# Does coupling-constant integration still give the free energy if the dipoles cannot exchange heat?

I have a dilute gas of polar diatomic molecules (think of LiF vapour or a polar process gas), modelled as rigid linear rotors. I want the free energy in an electric field from $\Delta F=\int_0^1\langle V\rangle\,d\lambda$, that is, by integrating the polarisation over the field. The gas starts in equilibrium and the ramp is very slow compared with the rotation, but the molecules do not collide during it. The Hellmann–Feynman theorem holds level by level, so do I still get $\Delta F$? If not, how large is the error?

## Answer

You get the work $W$ done on the molecules, which exceeds $\Delta F$. For linear rotors the two agree at second order in the field and differ at fourth order. The assumption you have dropped is that **the populations are canonical at every value of the coupling**.

### Where the assumption enters

Let $H(\lambda)$ be self-adjoint on a fixed Hilbert space, with $Z=\mathrm{Tr}\,e^{-\beta H}$ finite and differentiable under the trace. Hold $\beta=1/k_BT$ fixed and put $F=-k_BT\ln Z$. Duhamel's formula is

$$\partial_\lambda e^{-\beta H}=-\int_0^\beta e^{-(\beta-u)H}\,(\partial_\lambda H)\,e^{-uH}\,du .$$

Under the trace, cyclicity joins the two exponentials, whether or not $\partial_\lambda H$ commutes with $H$. Hence

$$\frac{dF}{d\lambda}=\frac{\mathrm{Tr}\,(e^{-\beta H}\,\partial_\lambda H)}{Z}=\langle\partial_\lambda H\rangle_\lambda . \tag{1}$$

Taking the moment of inertia $I$ as the parameter, with kinetic energy $K\propto1/I$, gives $\langle K\rangle=-I\,\partial F/\partial I$. Taking $H=H_0+\lambda V$ with bounded $V$ gives your formula. In terms of the levels $E_n(\lambda)$, for which $dE_n/d\lambda=V_{nn}$, it reads

$$\Delta F=\int_0^1\sum_n p_n(\lambda)\,\frac{dE_n}{d\lambda}\,d\lambda,\qquad p_n(\lambda)=\frac{e^{-\beta E_n(\lambda)}}{Z(\lambda)} . \tag{2}$$

A second use of Duhamel's formula, with $\delta V=V-\langle V\rangle_\lambda$, gives

$$\frac{d^2F}{d\lambda^2}=-\sum_{m,n}|\delta V_{mn}|^2\,\frac{p_n-p_m}{E_m-E_n}\le0 ,$$

where the quotient means $\beta p_n$ for equal energies. The lower level has the larger population, so each quotient is positive and $F$ is concave.

The assumption sits in the weights of (2). They change with $\lambda$, so molecules have to move between levels as the field rises.

### Dropping it

Assume instead that the system is canonical at $\lambda=0$, isolated afterwards, and driven slowly enough for the adiabatic theorem to apply. Each level then keeps its population $p_n(0)$. With the shifts $\Delta_n=E_n(1)-E_n(0)$, your integral becomes

$$W=\int_0^1\sum_n p_n(0)\,\frac{dE_n}{d\lambda}\,d\lambda=\langle\Delta\rangle_0 ,$$

where $\langle\cdots\rangle_0$ is the average with weights $p_n(0)$. This is the change in mean energy, and so the work. The free energy at the initial temperature follows from the same shifts, because $Z(1)/Z(0)=\langle e^{-\beta\Delta}\rangle_0$:

$$\Delta F=-k_BT\ln\langle e^{-\beta\Delta}\rangle_0 .$$

Jensen's inequality gives $W\ge\Delta F$, with equality when all levels shift by the same amount. Expanding the logarithm in cumulants gives the first correction:

$$W-\Delta F=\frac\beta2\left(\langle\Delta^2\rangle_0-\langle\Delta\rangle_0^2\right)+O(\beta^2\Delta^3). \tag{3}$$

### The rotor

Take independent, rigid, non-polarisable rotors with dipole moment $\mu$ and rotational constant $B=\hbar^2/2I$, an energy. All quantities below are per molecule. With angular momentum in units of $\hbar$ and final field $\mathcal E$,

$$H=B\,\mathbf J^2-\lambda\mu\mathcal E\cos\theta,\qquad x=\frac{\mu\mathcal E}{B},\qquad b=\frac{B}{k_BT}.$$

The projection $M$ on the field axis is conserved. At fixed $M$ the eigenvalue problem is of Sturm–Liouville type with non-degenerate levels, so the adiabatic theorem applies within each block.

The operator $\cos\theta$ connects $J$ to $J\pm1$, with

$$c_{JM}^2=|\langle J+1,M|\cos\theta|J,M\rangle|^2=\frac{(J+1)^2-M^2}{(2J+1)(2J+3)} .$$

The reflection $\theta\to\pi-\theta$ reverses the field and preserves $M$, so the shifts are even in $x$. Second-order perturbation theory gives $\Delta_{JM}=Bx^2s_{JM}+O(x^4)$, with $s_{00}=-1/6$ and, for $J\ge1$,

$$s_{JM}=\frac{c_{J-1,M}^2}{2J}-\frac{c_{JM}^2}{2(J+1)}=\frac{J(J+1)-3M^2}{2J(J+1)(2J-1)(2J+3)} .$$

Summing over $M=-J,\dots,J$ for $J\ge1$,

$$\sum_M s_{JM}=0,\qquad \sum_M s_{JM}^2=\frac{2J+1}{20J(J+1)(2J-1)(2J+3)}\equiv t_J .$$

Therefore $\langle s\rangle_0=-1/(6Z_0)$ and $\langle s^2\rangle_0=S/Z_0$, where

$$Z_0=\sum_{J\ge0}(2J+1)e^{-bJ(J+1)},\qquad S=\frac1{36}+\sum_{J\ge1}t_J\,e^{-bJ(J+1)} .$$

Both $W$ and $\Delta F$ begin with $-Bx^2/(6Z_0)$, and (3) gives their difference:

$$W-\Delta F=\frac{Bb\,x^4}{2Z_0}\left(S-\frac1{36Z_0}\right)+O(x^6). \tag{4}$$

By (1), the equilibrium mean dipole along the field is $d_T=-\partial F/\partial\mathcal E=\mu x/(3Z_0)+O(x^3)$. With frozen populations it is $d_{\rm iso}=-\partial W/\partial\mathcal E$. Differentiating (4) gives the fractional shortfall in polarisation, to leading order in $x$ at fixed $b$:

$$\boxed{\;\eta=\frac{d_T-d_{\rm iso}}{d_T}=6\,b\,x^2\left(S-\frac1{36Z_0}\right)\;} \tag{5}$$

To the same order, the fractional error in the free energy is $(W-\Delta F)/|\Delta F|=\eta/2$.

### Cold and hot limits

As $T\to0$, $Z_0\to1$ and $S\to1/36$ exponentially, so the coefficient of $x^2$ in (5) vanishes. With every molecule in the ground level there is nothing to redistribute.

For $b\to0$, $Z_0\simeq1/b$, and $S$ can be summed by partial fractions:

$$60\,t_J=\left(\frac2{2J-1}-\frac1J\right)+\left(\frac2{2J+3}-\frac1{J+1}\right).$$

By the alternating harmonic series, the first bracket sums over $J\ge1$ to $2\ln2$ and the second to $2\ln2-5/3$. Thus $S\to(\ln2)/15$, and

$$d_T\simeq\frac{\mu^2\mathcal E}{3k_BT},\qquad \eta\simeq\frac{2\ln2}{5}\,\frac{(\mu\mathcal E)^2}{B\,k_BT}\qquad(\mu\mathcal E\ll B\ll k_BT). \tag{6}$$

The levels $J=0$ and $J=1$ supply 92.6% of the limiting $S$. 

For scale, the classical equilibrium rotor has $Z\propto(\sinh y)/y$ with $y=\mu\mathcal E/k_BT$. Equation (1) then gives $d_T=\mu(y/3)(1-y^2/15+\dots)$. The shortfall (6) is $6\ln2\,(k_BT/B)$ times the saturation term $y^2/15$, so in a hot gas it is the larger of the two cubic terms in the polarisation.

### How large is it?

Take a model rotor with the assumed parameters $\mu=$ 6 D and $B/hc=$ 1.3 cm$^{-1}$, in a field of 5000 V/cm. Then $x=$ 0.388. The leading-order results below belong to this model.

| $T$ (K) | $b$ | $Z_0$ | $d_T/\mu$ | $\eta$ (%) |
|---|---|---|---|---|
| 300 | 0.00623 | 161 | 8.04 × 10⁻⁴ | 0.0256 |
| 30 | 0.0623 | 16.4 | 0.00789 | 0.231 |
| 2 | 0.935 | 1.48 | 0.0872 | 0.955 |

At 300 K the limiting form (6) gives 0.0260%, which is 667 times the classical saturation term.

The shortfall $\eta$ from (5) is plotted against temperature for this model at fixed $x=$ 0.388, together with the limiting form (6). It approaches the $1/T$ law of (6) from below in the hot gas and peaks where $k_BT$ is of the order of $B$, with $B/k_B=$ 1.87 K. On the cold side it vanishes exponentially as the molecules settle into the ground level.

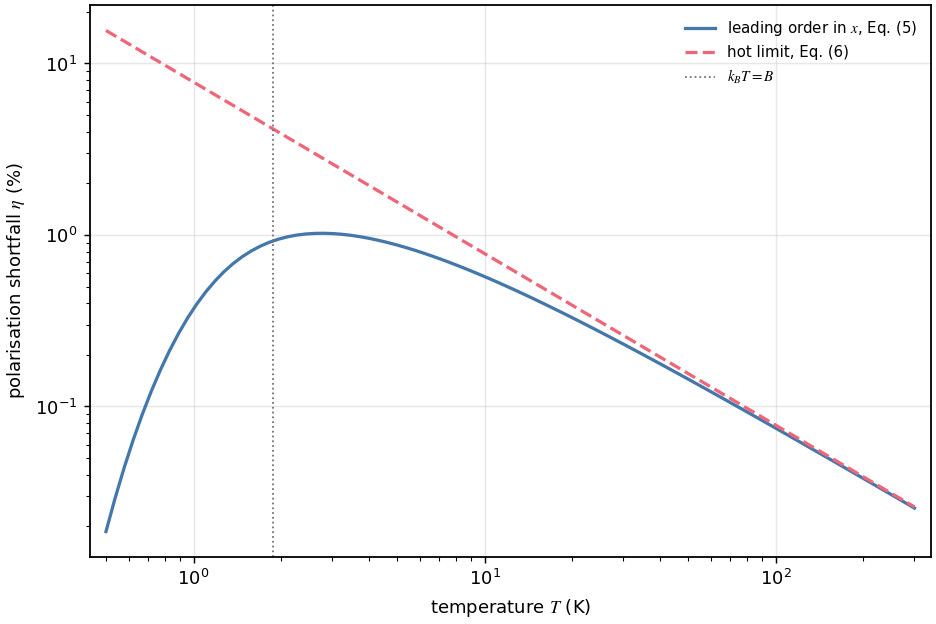

To measure the higher orders in $x$, diagonalise $H$ at $\lambda=1$ with eight basis states in each $M$ block, and form $W$ and $\Delta F$ from the shifts of the levels with $J\le4$. At 2 K this gives $(W-\Delta F)/|\Delta F|=$ 0.465%, against $\eta/2=$ 0.478% from (5).

Your collision-free integral therefore underestimates the lowering of the model's free energy, by 0.013% at 300 K and by 0.48% at 2 K to leading order. Both fractions scale as the square of the field.